Dear colleague,

Mass feedforward pushes a flexible stage with the force that a rigid body would need. The flexible modes then add a displacement proportional to the acceleration, and a force proportional to the snap, the fourth time derivative of the reference, cancels it. Here is the derivation, with the error that remains.

## Premises and conventions

The stage moves along one axis, is linear and undamped, and runs in open loop. Its mass is $m$, the actuator force is $F$, and the position at the point of interest is

$$x=q_0+\sum_i q_i,\qquad m\ddot q_0=F,\qquad \ddot q_i+\omega_i^2q_i=c_iF .$$

Here $q_0$ is the rigid-body coordinate and $\omega_i>0$ are the angular frequencies of finitely many flexible modes. The coefficient $c_i$, in 1/kg, is the product of the mode shape at the actuator and at the point of interest, divided by the modal mass. It can have either sign.

All coordinates and velocities vanish at $t=0$. The Laplace transform, with variable $s$, then gives $X=G\,\hat F$ with

$$G(s)=\frac{1}{ms^2}+H(s),\qquad H(s)=\sum_i\frac{c_i}{s^2+\omega_i^2}.$$

The reference is $r(t)$, with acceleration $a=\ddot r$. I take $r$ and $\dot r$ to vanish at $t=0$, and likewise $a,\dot a,\ddot a$ and $\dddot a$. These derivatives of $a$ are continuous, and $\ddddot a$ is piecewise continuous. Two sums will appear:

$$C=\sum_i\frac{c_i}{\omega_i^2},\qquad D=\sum_i\frac{c_i}{\omega_i^4}.$$

Since $H(0)=C$, the first is the static compliance of the flexible modes, in m/N.

## The low-frequency inverse

Factor out the rigid-body response and invert:

$$G=\frac{1+ms^2H}{ms^2}\quad\Rightarrow\quad G^{-1}=\frac{ms^2}{1+ms^2H}.$$

Near $s=0$ each mode has a geometric series, so $H=C-Ds^2+O(s^4)$. Hence $ms^2H=mCs^2+O(s^4)$, which is small near $s=0$, and $1/(1+z)=1-z+O(z^2)$ gives

$$G^{-1}(s)=ms^2-m^2C\,s^4+O(s^6).$$

Each factor $s$ is a time derivative, because the initial values vanish. The force through fourth order is therefore

$$\boxed{F=m\,\ddot r-m^2C\,\ddddot r}$$

The first term is mass feedforward and the second is snap feedforward.

## What mass feedforward leaves behind

Set $F=ma$. Then $\ddot q_0=a=\ddot r$ with zero initial values, so $q_0=r$. The whole error $e=x-r$ comes from the flexible modes.

To solve for them, let $y$ obey $\ddot y+\omega^2y=f$ from rest, with $f(0)=\dot f(0)=0$. Then

$$y=\frac{1}{\omega^2}(f-h),\qquad \ddot h+\omega^2h=\ddot f,\quad h(0)=\dot h(0)=0 .$$

Substitution confirms this: $\ddot y+\omega^2y=\omega^{-2}\left(\ddot f+\omega^2f-\ddot f\right)=f$, and the initial values agree.

Apply the step first to $f=a$ and then to $f=\ddot a$. The assumed initial values permit both. With $g_i$ defined by

$$\ddot g_i+\omega_i^2g_i=\ddddot a,\qquad g_i(0)=\dot g_i(0)=0,$$

the response to $a$ is $\omega_i^{-2}a-\omega_i^{-4}(\ddot a-g_i)$. Multiplying by $mc_i$ and summing gives

$$e_{\rm mass}=mC\,a-mD\,\ddot a+m\sum_i\frac{c_i}{\omega_i^4}\,g_i .$$

The leading term is the displacement excess

$$\boxed{e_{\rm mass}\simeq C\,m\,\ddot r}$$

It is the inertial force $m\ddot r$ times the static compliance. For $C>0$ and $\ddot r>0$, this term puts the point of interest ahead of the reference.

To see in what sense it leads, write $a(t)=A\,p(t/T)$ with a fixed shape $p$ and fixed $A$. The solution for $g_i$ from rest is

$$g_i(t)=\frac{1}{\omega_i}\int_0^t\sin[\omega_i(t-\tau)]\,\ddddot a(\tau)\,d\tau ,$$

so

$$|g_i(t)|\le\frac{A}{\omega_iT^3}\int_0^{t/T}|p''''(u)|\,du .$$

At fixed $t/T$, the term in $\ddot a$ falls as $T^{-2}$ and the terms in $g_i$ fall at least as fast as $T^{-3}$. The term $mCa$ keeps its size.

## What snap feedforward leaves behind

Now set $F=ma-m^2C\ddot a$. Two things change.

1. The rigid-body coordinate obeys $\ddot q_0=a-mC\ddot a$. Two integrations from zero give $q_0=r-mC\,a$.
2. Each mode gains its response to $-m^2C\ddot a$. By the step above, this is $-m^2C\,c_i\,\omega_i^{-2}(\ddot a-g_i)$.

Add both changes to $e_{\rm mass}$. The terms in $a$ cancel, and

$$e_{\rm snap}=-\left(mD+m^2C^2\right)\ddot a+m\sum_i\frac{c_i}{\omega_i^4}\left(1+mC\omega_i^2\right)g_i .$$

The leading error is now proportional to $\ddot a=\ddddot r$.

The last sum matters for exposure at constant velocity. There $a=\ddot a=0$, and free ringing of the modes remains. Compared with mass feedforward, snap feedforward multiplies the ringing of mode $i$ by $1+mC\omega_i^2$. For $C>0$ this factor exceeds one: the correction during acceleration is paid for with more ringing afterwards.

## Numerical illustration: a model stage

Take a model stage with an assumed mass of 12 kg and three flexible modes. The frequencies $f_i=\omega_i/2\pi$ and the coefficients $c_i$ in the table are also assumed; the last column follows from them.

| Mode | $f_i$ (Hz) | $c_i$ (1/kg) | Ringing factor $1+mC\omega_i^2$ |
|---|---|---|---|
| 1 | 450 | 0.05 | 1.72 |
| 2 | 720 | 0.03 | 2.85 |
| 3 | 1150 | −0.01 | 5.72 |

The sums are $C=$ 7.53 × 10⁻⁹ m/N and $D=$ 8.50 × 10⁻¹⁶ s⁴/kg. The snap coefficient is $m^2C=$ 1.08 × 10⁻⁶ kg s².

Let the stage accelerate for $T=$ 48 ms with

$$a(t)=A\sin^4(\pi t/T),\qquad A=30\ \text{m/s}^2,$$

and then move at constant velocity. Since $\sin^4$ averages to $3/8$ over the pulse, the final velocity is $3AT/8=$ 0.540 m/s. The pulse and its first three derivatives vanish at both ends, as the premises require.

**Middle of the pulse.** At $t=T/2$ we have $a=A$ and $\ddot a=-4\pi^2A/T^2$. The leading terms can be compared with the full modal response, found by integrating $q_i=(c_i/\omega_i)\int_0^t\sin[\omega_i(t-\tau)]F(\tau)\,d\tau$ numerically:

| Feedforward | Leading term | Value (nm) | Full response (nm) |
|---|---|---|---|
| Mass | $mCA$ | 2710 | 2716 |
| Mass and snap | $4\pi^2(mD+m^2C^2)A/T^2$ | 9.44 | 9.48 |

At this instant the snap term reduces the error by a factor of 286.

How does this gain depend on the pulse duration $T$? The plot shows the error at $t=T/2$ for the same model stage and pulse shape, with $A=$ 30 m/s² held fixed. With mass feedforward the error hardly changes, whereas with the snap term it falls roughly as $T^{-2}$, and its leading term departs visibly from the full response only for the shortest pulses.

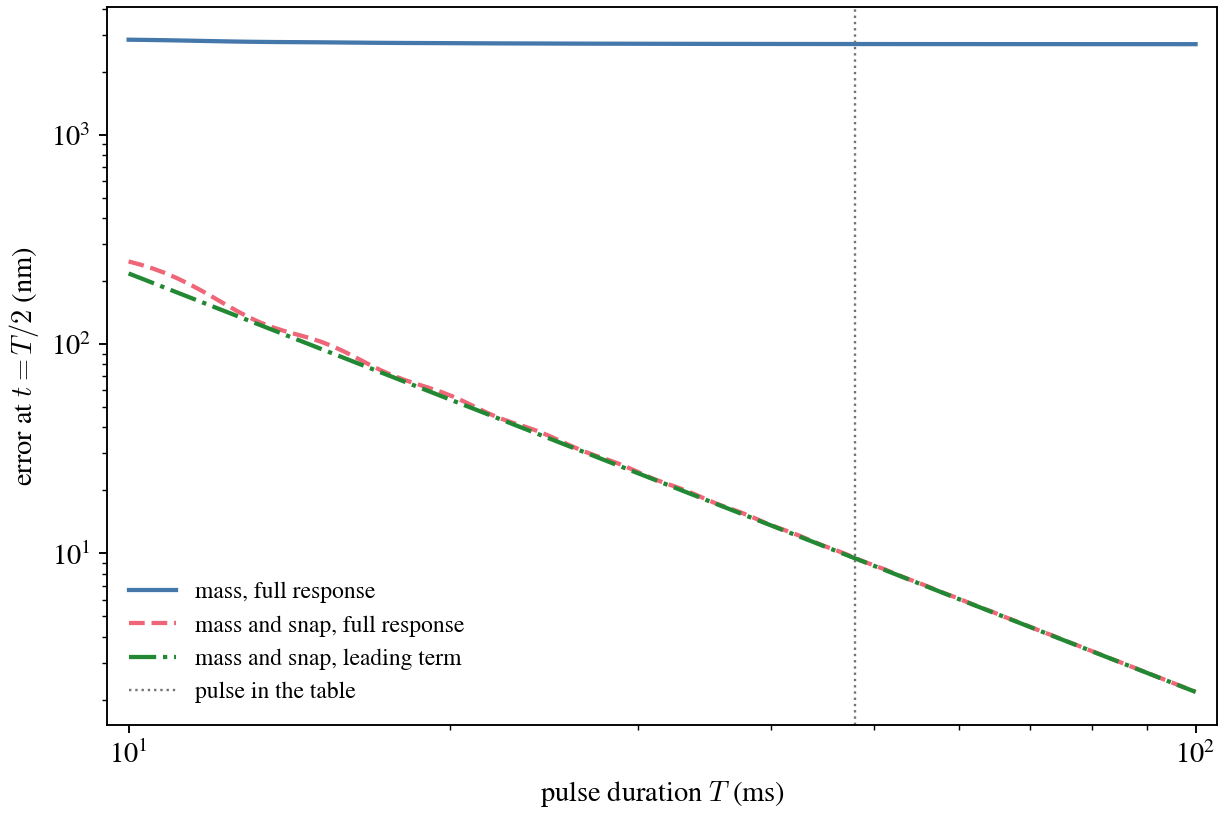

**After the pulse.** For $t\ge T$ the symmetry of $\ddddot a$ about $T/2$ makes $g_i$ a sinusoid of amplitude $A|J_i|/(\omega_iT^3)$. With $\psi_i=\omega_iT$ and $p''''(u)=\pi^4[32\cos(4\pi u)-8\cos(2\pi u)]$,

$$J_i=\int_0^1p''''(u)\cos\left[\psi_i\left(u-\tfrac12\right)\right]du=\frac{48\pi^4\psi_i^3\sin(\psi_i/2)}{(\psi_i^2-4\pi^2)(\psi_i^2-16\pi^2)} .$$

The three ringing amplitudes at the point of interest add up to 30.9 pm with mass feedforward and 54.6 pm with mass and snap feedforward. These sums bound the error during constant-velocity motion. For this model stage and pulse, snap feedforward thus removes most of the error at mid-acceleration, and the larger ringing bound stays below the error left at that instant.

With best regards,

Your theorist